**Resonant Brillouin scattering by exciton polaritons**

**Result.** Near an exciton resonance, light travels in the crystal as polaritons with wave numbers k₁(ω) > k₂(ω), on the lower branch 1 and the upper branch 2. In backscattering, a polariton of branch i and frequency ω₀ creates an acoustic phonon and leaves as a polariton of branch j. The Stokes shift Ω_ij solves

Ω_ij = v [k_i(ω₀) + k_j(ω₀ − Ω_ij)].

For each acoustic branch there is one line when ω₀ ≤ ω_L, where ω_L is the longitudinal frequency. There are four lines when ω₀ − ω_L > v k₁(ω₀). For vanishing exciton–light coupling and to first order in v, the shift Ω₁₁ becomes 2v √(2(ω₀ − ω_T)M/ħ) for ω₀ slightly above ω_T.

**Premises and conventions.** The crystal is nonmagnetic and undamped, with one isotropic exciton of transverse frequency ω_T > 0 and translational mass M. All wave vectors lie along the surface normal, and k denotes a positive magnitude inside the crystal. Frequencies are angular. The background dielectric constant ε_b is independent of ω and k. The acoustic branch obeys Ω = vq. The coupling is given by ω_LT > 0. Abbreviations:

A = ħω_T/M, G = 2ω_Tω_LT, B = ε_b ω²/c², D = ω² − ω_T².

**Problem 1. Which wave numbers belong to a given frequency?**

The exciton polarization P obeys (ω_T² + Ak² − ω²)P = ε₀ε_b G E, where E is the electric field. Find k² at given ω, and the number of propagating waves.

*Answer.*

k² = ½ {D + AB ± √[(D − AB)² + 4ABG]} / A.

One wave propagates for 0 < ω ≤ ω_L and two for ω > ω_L, with ω_L² = ω_T² + 2ω_Tω_LT.

*Solution.* The exciton frequency at wave number k is ω_T + ½ħk²/M. Its square is ω_T² + Ak² when the term in k⁴ is dropped, which explains the left side of the polarization equation. Adding P to the background polarization gives the dielectric function, and a transverse wave satisfies c²k²/ω² = ε:

c²k²/ω² = ε_b [1 + G/(ω_T² + Ak² − ω²)].

Multiplying by ω²/c² and clearing the denominator gives, with x = k²,

Ax² − (D + AB)x + B(D − G) = 0.

Its discriminant is (D + AB)² − 4AB(D − G) = (D − AB)² + 4ABG > 0, so both roots are real and distinct. Their product is B(D − G)/A.

- For D < G the product is negative, and one root is positive.
- For D = G the roots are 0 and B + G/A.
- For D > G the product and the sum (D + AB)/A are positive, so both roots are positive.

The border D = G is ω² = ω_T² + G. There ε vanishes at k = 0, which is the condition for a longitudinal wave; hence the name ω_L.

**Problem 2. Which root is which branch, and where does the energy flow?**

Show that the frequency rises with k on both branches, and assign the roots.

*Answer.* The plus sign gives k₁² on the lower branch and the minus sign gives k₂² on the upper branch. Each group velocity points along its wave vector.

*Solution.* Fix k > 0 and put y = ω², p = c²k²/ε_b, r = ω_T² + Ak². The dispersion relation becomes

f(y) = (p − y)(r − y) − Gy = 0.

Here f(0) = pr > 0, while f is negative at y = p and at y = r, and positive for large y. One root therefore lies below both p and r, and the other above both.

Now let k grow, so that p and r grow. The derivatives ∂f/∂p = r − y and ∂f/∂r = p − y are positive at the lower root and negative at the upper root. The slope ∂f/∂y has the opposite sign in each case. Hence

dy/dk = −[(r − y) dp/dk + (p − y) dr/dk] / (∂f/∂y) > 0

on both branches. As k → 0 the lower root tends to 0 and the upper one to ω_T² + G = ω_L².

Suppose that both branches reach the same ω, with k₁ ≤ k₂. The lower branch at k₂ would then have a frequency of at least ω, which is the frequency of the upper branch at k₂. This contradicts the order of the roots, so k₁ > k₂.

**Problem 3. How many Stokes lines are there?**

Derive the shift equation and count its solutions for one acoustic branch, given ω₀ > v k₁(ω₀).

*Answer.* Ω_ij = v[k_i(ω₀) + k_j(ω₀ − Ω_ij)] has at most one solution for each pair ij. Lines ending on branch 1 exist for every propagating incident wave. A line ending on branch 2 exists if and only if ω₀ − ω_L > v k_i(ω₀).

*Solution.* By Problem 2 the incident wave vector points inward and the scattered one outward. Conservation of wave vector along the inward normal reads k_i = −k_j + q, so q = k_i + k_j. Conservation of energy gives the scattered frequency ω₀ − Ω, and Ω = vq yields the shift equation. Define

g(Ω) = Ω − v[k_i(ω₀) + k_j(ω₀ − Ω)].

Since k_j rises with frequency, k_j(ω₀ − Ω) falls as Ω grows. Thus g increases strictly and has at most one zero. At Ω = 0 it is negative.

For j = 1 the range of Ω ends at ω₀, where k₁(0) = 0 and g = ω₀ − v k_i(ω₀). This is positive by the premise, because k_i ≤ k₁. One zero exists.

For j = 2 the scattered frequency must exceed ω_L, so the range ends at ω₀ − ω_L. There k₂ = 0 and g = ω₀ − ω_L − v k_i(ω₀). A zero inside the range exists if and only if this value is positive.

The count follows:

- ω₀ ≤ ω_L: the line 11.
- ω₀ > ω_L: the lines 11 and 21, and in addition 12 or 22 where its condition holds.
- ω₀ − ω_L > v k₁(ω₀): all four lines, since k₂ < k₁ makes the condition for 22 hold as well.

At ω₀ = ω_L Problem 1 gives k₁² = B + G/A > 0. By continuity the last condition fails in an interval just above ω_L, so the set of four is not complete there.

**Problem 4. What is the lower–lower shift in the exciton-like limit?**

Let ω_LT → 0 at fixed frequencies above ω_T for which D > AB. Find Ω₁₁.

*Answer.* With K = √[M(ω₀² − ω_T²)/(ħω_T)] and β = Mv²/(ħω_T) < 1,

Ω₁₁ = 2(vK − βω₀)/(1 − β).

To first order in v, and to leading order in (ω₀ − ω_T)/ω_T, this is 2v √(2(ω₀ − ω_T)M/ħ).

*Solution.* For G → 0 the square root in Problem 1 becomes D − AB, so k₁² → D/A. This equals K² at ω₀. Let K′ be the same function at ω₀ − Ω. Then

K² − K′² = M[ω₀² − (ω₀ − Ω)²]/(ħω_T) = MΩ(2ω₀ − Ω)/(ħω_T).

The shift equation says K + K′ = Ω/v. Division gives K − K′ = β(2ω₀ − Ω)/v. Adding the two relations,

2vK = Ω(1 − β) + 2βω₀,

which is the stated answer, valid when the resulting K′ is positive. Since β is proportional to v², the term of first order in v is 2vK. Finally ω₀² − ω_T² = (ω₀ − ω_T)(ω₀ + ω_T) tends to 2ω_T(ω₀ − ω_T) near resonance, which turns K into √(2(ω₀ − ω_T)M/ħ).

The next term in v is −2βω₀, or −2Mv²/ħ near resonance. It lowers the shift because the scattered exciton has less kinetic energy, and so a smaller wave number, than the incident one.

**Problem 5. Which lines does a ZnSe model give at 2.80 eV and at 2.81 eV?**

Take longitudinal acoustic phonons along a cube axis. Compiled values for ZnSe are the lattice constant 5.6676 Å (Albrecht 1997), C₁₁ = 85.9 GPa (Oses 2018) and the electron mass 0.13 mₑ (Karazhanov 2005). They are used as constants of the model. The atomic masses are 65.38 amu for Zn and 78.97 amu for Se. Assumed parameters are the hole mass 0.6 mₑ, ε_b = 9, ħω_T = 2.802 eV and ħω_LT = 1.5 meV.

*Answer.* At 2.80 eV there is one Stokes line, with ħΩ₁₁ = 0.291 meV. At 2.81 eV there are four:

| Line ij | ħΩ_ij (meV) |
|---|---|
| 11 | 1.95 |
| 12 | 1.14 |
| 21 | 1.07 |
| 22 | 0.204 |

*Solution.* The cubic cell holds four formula units, so its density is ρ = 4(m_Zn + m_Se)/a³ = 5270 kg/m³. A longitudinal wave along a cube axis of a cubic crystal has v = √(C₁₁/ρ) = 4040 m/s. The exciton mass is the sum of electron and hole masses, M = 0.73 mₑ. Problem 1 gives ħω_L = 2.8035 eV.

*Photon energy 2.80 eV.* This lies below ħω_L, so only branch 1 propagates. The root formula gives k₁ = 0.0554 nm⁻¹. Solving the shift equation with k₁ taken at the scattered frequency gives the single shift above, or Ω₁₁/(2π) = 70.4 GHz.

*Photon energy 2.81 eV.* The wave numbers are k₁ = 0.392 nm⁻¹ and k₂ = 0.0385 nm⁻¹. The condition for four lines compares ħ(ω₀ − ω_L) = 6.50 meV with ħv k₁ = 1.04 meV, and it is met. The four shift equations then give the table. Lines 12 and 21 differ because the larger wave number k₁ is taken at the incident frequency in the first and at the lower, scattered frequency in the second.

The condition for four lines becomes an equality at ħ(ω₀ − ω_L) = 0.534 meV. There the line 12 would end at k₂ = 0.

The plot below shows the four Stokes shifts against the photon energy, starting just above this threshold, with the ZnSe model parameters held fixed. All four shifts grow with photon energy, with line 11 highest and line 22 lowest. Lines 12 and 21 lie close together between them, with 12 above 21.

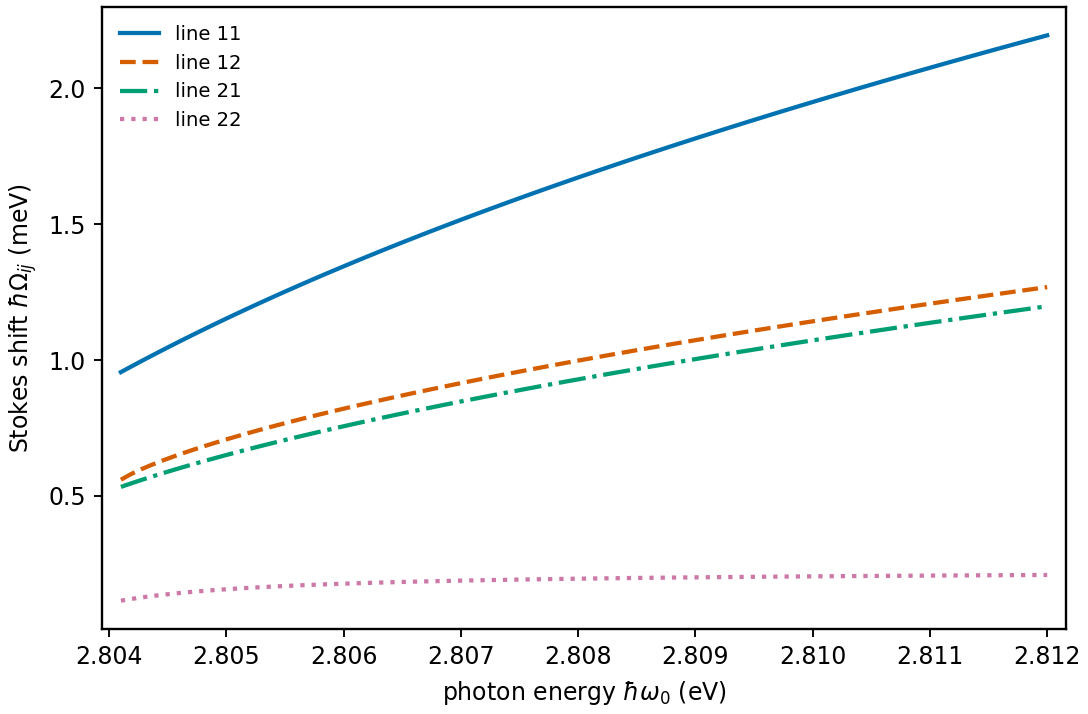

*Comparison with the exciton-like limit at 2.81 eV.* The first-order expression 2v √(2(ω₀ − ω_T)M/ħ) gives 2.08 meV. The closed form of Problem 4 gives 1.95 meV, which differs from the full polariton value of 1.95 meV by 0.1 percent. In this model the first-order expression therefore overestimates the shift mainly because it takes both wave numbers at the incident frequency.